## Barrier error of a machine-learned potential to second order

A migration barrier is the energy of a saddle point minus the energy of a minimum. Replacing a reference potential by a machine-learned one changes the energy at each configuration and also moves the two stationary points. We derive the change of the relaxed barrier with both effects included, together with a bound on the remainder.

### Premises and conventions

Consider $N$ atoms in a periodic cell of fixed size and shape. Let $V(\mathbf r)$ be the reference potential energy and $\tilde V=V+\delta V$ the learned one, so that errors are counted as learned minus reference. Both are invariant under uniform translation. We remove the three translations and let $\mathbf r$ consist of the remaining $3N-3$ orthonormal coordinates, without mass weighting. The gradient $\mathbf g=\nabla\delta V$ is minus the error of the forces.

The two potentials are joined by the family

$$V_\lambda(\mathbf r)=V(\mathbf r)+\lambda\,\delta V(\mathbf r),\qquad 0\le\lambda\le1 .$$

We make three assumptions.

1. $V$ and $\delta V$ have four continuous derivatives in the regions considered.
2. $V$ has a minimum $\mathbf r_m$, where its Hessian is positive definite, and a saddle $\mathbf r_s$, where its Hessian has one negative eigenvalue and all others positive. The reference barrier is $B_0=V(\mathbf r_s)-V(\mathbf r_m)$.
3. Each of these points continues into a branch $\mathbf r(\lambda)$ of stationary points of $V_\lambda$, with a nonsingular Hessian up to $\lambda=1$.

By the implicit function theorem, premises 1 and 2 already give a unique branch through each point for $\lambda$ near zero, with three continuous derivatives. Premise 3 extends the branches over the whole interval. The eigenvalues of the Hessian vary continuously and do not pass through zero, so the minimum stays a minimum and the saddle keeps one unstable direction. The learned barrier $\tilde B$ is defined as the difference of $\tilde V$ between the end points of the two branches.

A term is called $O(\delta V^n)$ if it is bounded by a constant times $|\epsilon|^n$ when $\delta V$ is replaced by $\epsilon\,\delta V$ and $\epsilon\to0$.

### Motion of a stationary point

Take either branch. Along it define the error gradient, the Hessian of the interpolated potential and the Hessian of the error,

$$\mathbf g(\lambda)=\nabla\delta V,\qquad H(\lambda)=\nabla\nabla V_\lambda,\qquad K(\lambda)=\nabla\nabla\delta V ,$$

all evaluated at $\mathbf r(\lambda)$. The third derivatives of $V_\lambda$ there form the symmetric tensor $C_{ijk}(\lambda)$. Stationarity means

$$\nabla V\big(\mathbf r(\lambda)\big)+\lambda\,\nabla\delta V\big(\mathbf r(\lambda)\big)=0 . \tag{1}$$

This holds for every $\lambda$ in the interval, so it may be differentiated. With a prime for $d/d\lambda$, the chain rule gives $H(\lambda)\,\mathbf r'+\mathbf g(\lambda)=0$. The Hessian is invertible by premise 3, and therefore

$$\mathbf r'(\lambda)=-\mathbf a(\lambda),\qquad \mathbf a(\lambda)\equiv H(\lambda)^{-1}\mathbf g(\lambda). \tag{2}$$

To first order the stationary point moves by $-\mathbf a(0)$. Along a direction of positive curvature it follows the force error $-\mathbf g$; along the unstable direction of the saddle it moves against it.

### Energy of a stationary point

Let $E(\lambda)=V_\lambda(\mathbf r(\lambda))$. Its derivative has a part from the motion of the point and a part from the explicit dependence on $\lambda$. The first part vanishes by (1):

$$E'(\lambda)=\nabla V_\lambda\cdot\mathbf r'+\delta V=\delta V\big(\mathbf r(\lambda)\big). \tag{3}$$

Differentiating again and using (2),

$$E''(\lambda)=\mathbf g(\lambda)\cdot\mathbf r'=-\mathbf g(\lambda)\cdot H(\lambda)^{-1}\mathbf g(\lambda). \tag{4}$$

The third derivative will control the remainder. Along the branch, $\mathbf g'=K\mathbf r'=-K\mathbf a$. The Hessian changes both explicitly and through the motion of the point, so $H'_{ij}=K_{ij}-\sum_k C_{ijk}a_k$. With $(H^{-1})'=-H^{-1}H'H^{-1}$ and the symmetry of $H$, the derivative of (4) is

$$E'''(\lambda)=-2\,\mathbf a\cdot\mathbf g'+\mathbf a\cdot H'\mathbf a=3\,\mathbf a\cdot K\mathbf a-C[\mathbf a,\mathbf a,\mathbf a], \tag{5}$$

where $C[\mathbf a,\mathbf a,\mathbf a]=\sum_{ijk}C_{ijk}a_ia_ja_k$.

From here on, $\mathbf g$, $H$, $K$, $C$ and $\mathbf a$ without an argument denote values at $\lambda=0$, that is, at the stationary point $\mathbf r_0$ of the reference potential. Taylor's theorem with (3)–(5) gives

$$E(\lambda)=V(\mathbf r_0)+\lambda e_1+\lambda^2e_2+\lambda^3e_3+O(\lambda^4), \tag{6}$$

$$e_1=\delta V(\mathbf r_0),\qquad e_2=-\tfrac12\,\mathbf g\cdot H^{-1}\mathbf g,\qquad e_3=\tfrac12\,\mathbf a\cdot K\mathbf a-\tfrac16\,C[\mathbf a,\mathbf a,\mathbf a].$$

Each $e_n$ is homogeneous of degree $n$ in $\delta V$. The steps required $H$ to be invertible and made no use of the signs of its eigenvalues, so (6) holds at the saddle as well as at the minimum.

### The barrier

Write $[f]_m^s$ for the value of $f$ at the saddle minus its value at the minimum, and set $\Delta_n=[e_n]_m^s$. Subtracting the two expansions (6) at $\lambda=1$ gives the result:

$$\boxed{\;\tilde B-B_0=\Big[\,\delta V-\tfrac12\,\mathbf g\cdot H^{-1}\mathbf g\,\Big]_m^s+O(\delta V^3)\;} \tag{7}$$

Each term is taken at the corresponding stationary point of the reference potential, with the reference Hessian of that point. The two displayed orders are $\Delta_1$ and $\Delta_2$, and the leading part of the remainder is $\Delta_3$.

In Lagrange's form, the remainder after second order on one branch is $R=E'''(\lambda^*)/6$ for some $\lambda^*$ between 0 and 1. Suppose that along this branch all eigenvalues of $H(\lambda)$ have magnitude at least $\mu$, that $|\mathbf g(\lambda)|\le\bar g$, that the spectral norm of $K(\lambda)$ is at most $\bar K$, and that $|C(\lambda)[\mathbf v,\mathbf v,\mathbf v]|\le\bar C$ for unit vectors $\mathbf v$. Then $|\mathbf a(\lambda)|\le\bar g/\mu$, and (5) yields

$$|R|\le\frac{\bar g^{\,2}}{2\mu}\left(\frac{\bar K}{\mu}+\frac{\bar C\,\bar g}{3\mu^2}\right). \tag{8}$$

The remainder in (7) is at most the sum of the bounds (8) for the two branches. The factor in front of the parentheses is itself a bound on $|e_2|$. The remainder is therefore small compared with this bound if the curvature error $\bar K$ and the change of curvature $\bar C\bar g/\mu$ over the displacement $\bar g/\mu$ are both small compared with the softest curvature $\mu$.

### Signs of the contributions

A constant added to $\delta V$ cancels in (7). The first-order term is the line integral of $\mathbf g$ from the minimum to the saddle along any path on which $\delta V$ is smooth, so it can be nonzero even when the forces are correct at both end points.

For the second-order term, diagonalise each Hessian. Let the eigenvalues be $h_{m,k}>0$ at the minimum, and $h_{s,1}<0$ and $h_{s,k}>0$ for $k\ge2$ at the saddle. Let $\gamma_{m,k}$ and $\gamma_{s,k}$ be the components of $\mathbf g$ along the orthonormal eigenvectors. Since $\mathbf g\cdot H^{-1}\mathbf g=\sum_k\gamma_k^2/h_k$,

$$\Delta_2=\sum_k\frac{\gamma_{m,k}^2}{2h_{m,k}}+\frac{\gamma_{s,1}^2}{2|h_{s,1}|}-\sum_{k\ge2}\frac{\gamma_{s,k}^2}{2h_{s,k}} . \tag{9}$$

Relaxation of the minimum lowers the initial state and raises the barrier. Relaxation along the unstable direction raises the saddle and also raises the barrier. Relaxation along the stable directions of the saddle lowers it. Thus $\Delta_2$ can have either sign, and a given force error counts most in the softest mode. A potential that reproduces the reference energies at both reference points has $\Delta_1=0$ but retains the error (9).

### Reference energies at the learned geometries

The same expansion gives the error made by locating the points $\tilde{\mathbf r}=\mathbf r(1)$ with the learned potential and then evaluating $V$ at them. By (3) and (6),

$$V\big(\mathbf r(\lambda)\big)=E-\lambda E'=V(\mathbf r_0)-\lambda^2e_2-2\lambda^3e_3+O(\lambda^4).$$

The barrier $B_{\rm sp}=[V(\tilde{\mathbf r})]_m^s$ formed from these single-point energies therefore obeys

$$B_{\rm sp}-B_0=-\Delta_2-2\Delta_3+O(\delta V^4). \tag{10}$$

The first-order error has disappeared, and the second-order error has changed sign.

Adding $\tfrac12\lambda^2E''=\lambda^2e_2+3\lambda^3e_3+O(\lambda^4)$ to $E-\lambda E'$ removes the second order as well. By (1), the reference force at a learned stationary point is $\mathbf F=-\nabla V(\tilde{\mathbf r})=\mathbf g(1)$. Equation (4) then gives $E''(1)=-\mathbf F\cdot\tilde H^{-1}\mathbf F$, where $\tilde H=H(1)$ is the Hessian of the learned potential. Hence

$$B_{\rm c}\equiv\Big[V(\tilde{\mathbf r})-\tfrac12\,\mathbf F\cdot\tilde H^{-1}\mathbf F\Big]_m^s=B_0+\Delta_3+O(\delta V^4). \tag{11}$$

This corrected barrier needs one reference evaluation of energy and forces at each of the two points, and no reference Hessian.

### Illustration: a boron–interstitial migration step in silicon

We model one migration step with two coordinates. The coordinate $x$ measures the progress of the boron–interstitial pair from its stable configuration at $x=0$ to the saddle at $x=d$, and $y$ describes the relaxation of the surrounding silicon atoms. With $\xi=x/d$ in the range $-\tfrac14\le\xi\le\tfrac54$, take

$$V=B_0(3\xi^2-2\xi^3)+\tfrac12k(\xi)\,y^2,\qquad k(\xi)=k_m+(k_s-k_m)\,\xi ,$$

and represent the error of a neural-network potential by

$$\delta V=A(3\xi^2-2\xi^3)+p\,d\,\xi(1-\xi)+q\,y .$$

All parameters are assumed, so the results belong to this model. The reference surface has $B_0$ = 0.6 eV, $d$ = 1.2 Å, $k_m$ = 5 eV/Å² and $k_s$ = 2 eV/Å². The error has $A$ = −20 meV, $p$ = 0.15 eV/Å and $q$ = 0.1 eV/Å.

The reference minimum is at $(x,y)=(0,0)$, where $\delta V=0$, $\mathbf g=(p,q)$ and $H=\mathrm{diag}(\kappa,k_m)$, with $\kappa=6B_0/d^2$ = 2.50 eV/Å². The saddle is at $(d,0)$, where $\delta V=A$, $\mathbf g=(-p,q)$ and $H=\mathrm{diag}(-\kappa,k_s)$. Equations (7) and (9) give

$$\Delta_1=A,\qquad \Delta_2=\left(\frac{p^2}{2\kappa}+\frac{q^2}{2k_m}\right)+\frac{p^2}{2\kappa}-\frac{q^2}{2k_s}.$$

The minimum contributes 5.50 meV, the unstable mode of the saddle 4.50 meV and its stable mode −2.50 meV. Their sum is $\Delta_2$ = 7.50 meV, and the barrier error to second order is −12.5 meV.

For the third order, $a_x=p/\kappa$ at both points, while $a_y$ is $q/k_m$ at the minimum and $q/k_s$ at the saddle. The nonzero derivatives are $K_{xx}=\pm6A/d^2-2p/d$ (upper sign at the minimum), $C_{xxx}=-12B_0/d^3$ and $C_{xyy}=(k_s-k_m)/d$ with its permutations. The terms common to both points cancel, leaving

$$\Delta_3=-\frac{Ap^2}{\kappa B_0}-\frac{(k_s-k_m)\,p\,q^2}{2\kappa d}\left(\frac1{k_s^2}-\frac1{k_m^2}\right),$$

which is 0.458 meV.

To relax the model without expanding, note that $k(\xi)>0$ in the stated range. Minimising $V_\lambda$ over $y$ gives $y=-\lambda q/k(\xi)$ and the profile

$$U_\lambda(\xi)=(B_0+\lambda A)(3\xi^2-2\xi^3)+\lambda\,p\,d\,\xi(1-\xi)-\frac{\lambda^2q^2}{2k(\xi)} .$$

For $0\le\lambda\le1$ its curvature is positive on $|\xi|\le\tfrac14$ and negative on $|\xi-1|\le\tfrac14$, and its slope changes sign in each interval, so premise 3 is met. Solving $dU_\lambda/d\xi=0$ numerically in the two intervals gives the relaxed barrier $B(\lambda)$, with $B(1)=\tilde B$. All energies in the table are in meV.

| $\lambda$ | $B(\lambda)-B_0$ | Remainder after $\lambda\Delta_1$ | Remainder after $\lambda\Delta_1+\lambda^2\Delta_2$ | $\lambda^3\Delta_3$ |
|---|---|---|---|---|
| 1 | -12.023 | 7.977 | 0.4765 | 0.4575 |
| 1/2 | -8.067 | 1.933 | 0.0583 | 0.0572 |
| 1/4 | -4.524 | 0.476 | 0.0072 | 0.0071 |

Halving the error divides the remainder after first order by about 4 and the remainder after second order by about 8, as (6) requires. At $\lambda=1$, the single-point barrier $B_{\rm sp}$ errs by −8.48 meV, and the corrected barrier $B_{\rm c}$ of (11) by 0.525 meV.

The fully relaxed error $B(\lambda)-B_0$ bends away from the straight first-order line as $\lambda$ grows, while the second-order curve stays within 0.48 meV of it up to $\lambda=1$. The plot holds all model parameters at the values above and also shows the errors of $B_{\rm sp}$ and $B_{\rm c}$, with $V_\lambda$ taken as the learned potential. Both start with zero slope, as (10) and (11) require, but the single-point error grows roughly as $\lambda^2$ while the corrected barrier remains close to $B_0$.

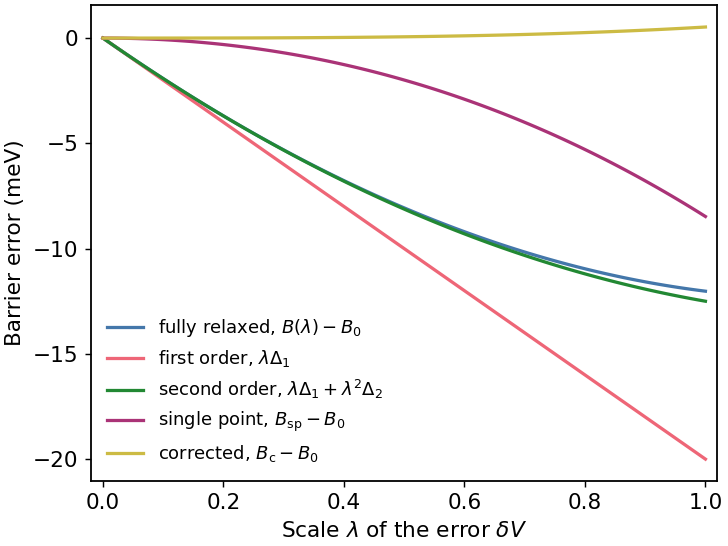

Finally, let the step enter a kinetic Monte Carlo model with the rate $\nu\exp(-B/k_BT)$, where the prefactor $\nu$ is held fixed. The learned barrier multiplies the rate by $\exp[-(\tilde B-B_0)/k_BT]$. At 1000 K this factor is 1.261 with the first-order error, 1.156 with the second-order result (7), and 1.150 with the fully relaxed barrier.